# Lamb modes of a free sphere: limits and scaling

**Premises.** I take a homogeneous, isotropic, linearly elastic sphere of radius $R$ and density $\rho$ with a stress-free surface. Motion goes as $e^{-i\omega t}$, $K$ and $G$ are the bulk and shear moduli (both positive), and $\rho c_l^2=K+\tfrac43G$, $\rho c_t^2=G$.

## Dimensional analysis

$R$ is the sole length, so each mode has $\omega=(c_l/R)\,f(s)$ with $s=c_t^2/c_l^2$. At fixed $\rho,K,G$ every frequency scales as $1/R$. Positive moduli confine $s$ to $0<s<3/4$. I also use $\kappa=K/(\rho c_l^2)=1-\tfrac43s$.

## Breathing mode ($l=0$)

The regular radial solution is $u_r=j_1(\omega r/c_l)$. Zero radial stress at $r=R$ means $c_l^2u_r'+2(c_l^2-2c_t^2)u_r/R=0$. With $j_1'=j_0-2j_1/x$ and $x=\omega R/c_l$ this becomes

$$4s=q(x)\equiv\frac{x\,j_0(x)}{j_1(x)}\quad\Longleftrightarrow\quad \frac{\tan x}{x}=\frac{1}{1-x^2c_l^2/(4c_t^2)} .$$

With $a_m$ the positive zeros of $j_1$, $q=3-2\sum_m x^2/(a_m^2-x^2)$. It falls from 3 at $x=0$ to 0 at $x=\pi$, so exactly one root $x_1$ lies in between.

- **Weak shear, $s\to0$, or high overtone, $n\to\infty$.** Here $\tan x\approx-4s/x$, and near $n\pi$
$$x_n\approx n\pi-\frac{4s}{n\pi}.$$
- **Weak bulk stiffness, $\kappa\to0$.** Expanding $q$ gives $\kappa=x^2/15+x^4/525+\dots$, hence
$$\frac{x_1^2}{15}\approx\kappa-\tfrac37\kappa^2 .$$
At leading order $K=\rho\omega^2R^2/15$.

I define the crossover by equating the leading forms of $x_1$: $\kappa=\pi^2/15=$ 0.658.

## Torsional modes ($l\ge1$)

The displacement $j_l(\omega r/c_t)\,\mathbf r\times\nabla Y_{lm}$ has no divergence and no radial part. Its surface traction is proportional to $r\,\partial_r(j_l/r)$, so with $y=\omega R/c_t$

$$\frac{d}{dy}\frac{j_l(y)}{y}=0\quad\Longleftrightarrow\quad(l-1)j_l(y)=y\,j_{l+1}(y).$$

For $l=1$ the vibrations obey $j_2(y)=0$ with $y>0$; $y=0$ is rigid rotation. Since $c_l$ is absent, $y$ does not depend on $s$.

Now put $j_l=w/y$. Then $w''+[1-l(l+1)/y^2]w=0$, and the boundary condition is $yw'=2w$.

- **High overtone, fixed $l$.** Inserting $w\approx\sin\theta+\frac{l(l+1)}{2y}\cos\theta$, $\theta=y-l\pi/2$, I get
$$y\approx Y-\frac{l(l+1)+4}{2Y},\qquad Y=\left(m+\tfrac12+\tfrac l2\right)\pi,$$
with $m$ a large integer.
- **Large $l$, lowest root.** With $\nu=l+\tfrac12$, the bracket near $y=\nu$ is $2(y-\nu)/\nu$. This is Airy's equation, and the boundary condition reduces to $w'=0$ at leading order:
$$y\approx\nu+a\,(\nu/2)^{1/3},\qquad \mathrm{Ai}'(-a)=0,\quad a=1.02.$$

At $y=\sqrt{l(l+1)}$ the bracket changes sign and $w$ turns from non-oscillatory to oscillatory. At large $l$ the lowest root lies above this point by about $a(\nu/2)^{1/3}$, while the high-overtone form takes the correction $l(l+1)/(2y)$ in $w$ as small, that is $y\gg l(l+1)/2$.

## Where the two families cross

The first $l=2$ torsional root is $y=$ 2.501. It meets the breathing mode when $4s=q(y\sqrt s)$. The left side rises and the right side falls with $s$, so there is one meeting point, $s=$ 0.556. Below it the torsional mode is lower.

The plot below shows the lowest breathing and $l=2$ torsional frequencies in units of $c_l/R$ against $s$, together with the two corrected limiting forms for the breathing mode. The exact breathing root follows the weak-shear form at small $s$ and the weak-bulk form towards $s=3/4$, with the crossover defined above marked by the vertical line. The rising torsional curve meets the falling breathing curve at $s=$ 0.556.

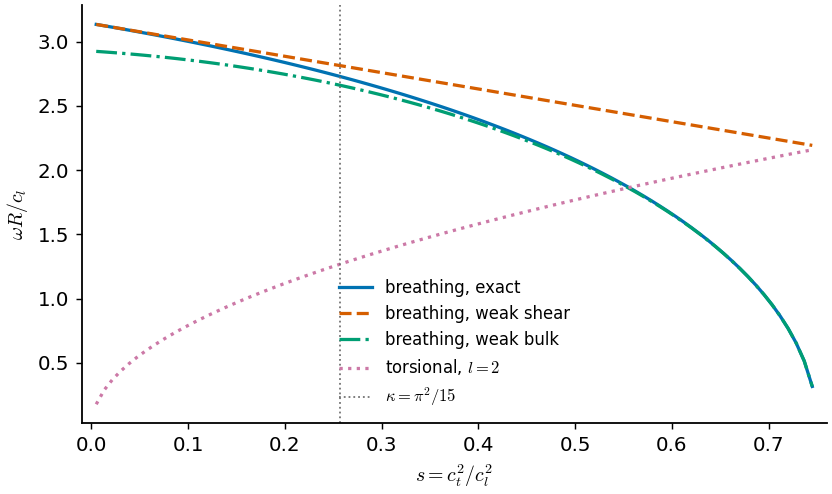

## Raman selection

I assume first-order scattering, a field uniform over the sphere, isotropic optics and a symmetric polarizability tensor. That tensor is even under inversion and contains angular momenta 0 and 2. Spheroidal modes have parity $(-1)^l$, torsional ones $(-1)^{l+1}$, and there is no torsional $l=0$ mode. Only spheroidal $l=0$ and $l=2$ can therefore be Raman active.

## Numbers for a silicon sphere

I average the stiffness tensor over orientations: $K=(C_{11}+2C_{12})/3$, $G=(C_{11}-C_{12}+3C_{44})/5$. The compiled values (Oses 2018) are $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa. They give $s=$ 0.361 and $\kappa=$ 0.519, on the weak-bulk side of the crossover.

The breathing root is $x_1=$ 2.497. The corrected weak-bulk form gives 2.460, the corrected weak-shear form 2.682; the former is closer.

For frequencies I use an assumed density of 2300 kg/m³. The model speeds are $c_l=$ 9050 m/s and $c_t=$ 5440 m/s.

Temperature adds a second length, $R_T=\hbar x_1c_l/(k_BT)$, where the breathing quantum equals $k_BT$. The thermal occupation is $\bar n=1/(e^{R_T/R}-1)$:

- for $R\ll R_T$, $\bar n\approx e^{-R_T/R}+e^{-2R_T/R}$;
- for $R\gg R_T$, $\bar n\approx R/R_T-\tfrac12$.

At 30 K, $R_T=$ 5.76 nm. The table lists wavenumbers $\omega/(2\pi c)$, with $c$ the speed of light.

| $R$ (nm) | breathing (cm⁻¹) | torsional $l=2$ (cm⁻¹) | breathing $\bar n$ |
|---|---|---|---|
| 2 | 60.0 | 36.1 | 0.0596 |
| 20 | 6.00 | 3.61 | 3.00 |

The two radii lie on opposite sides of $R_T$: the mode frequencies keep their $1/R$ law, while the occupation changes regime.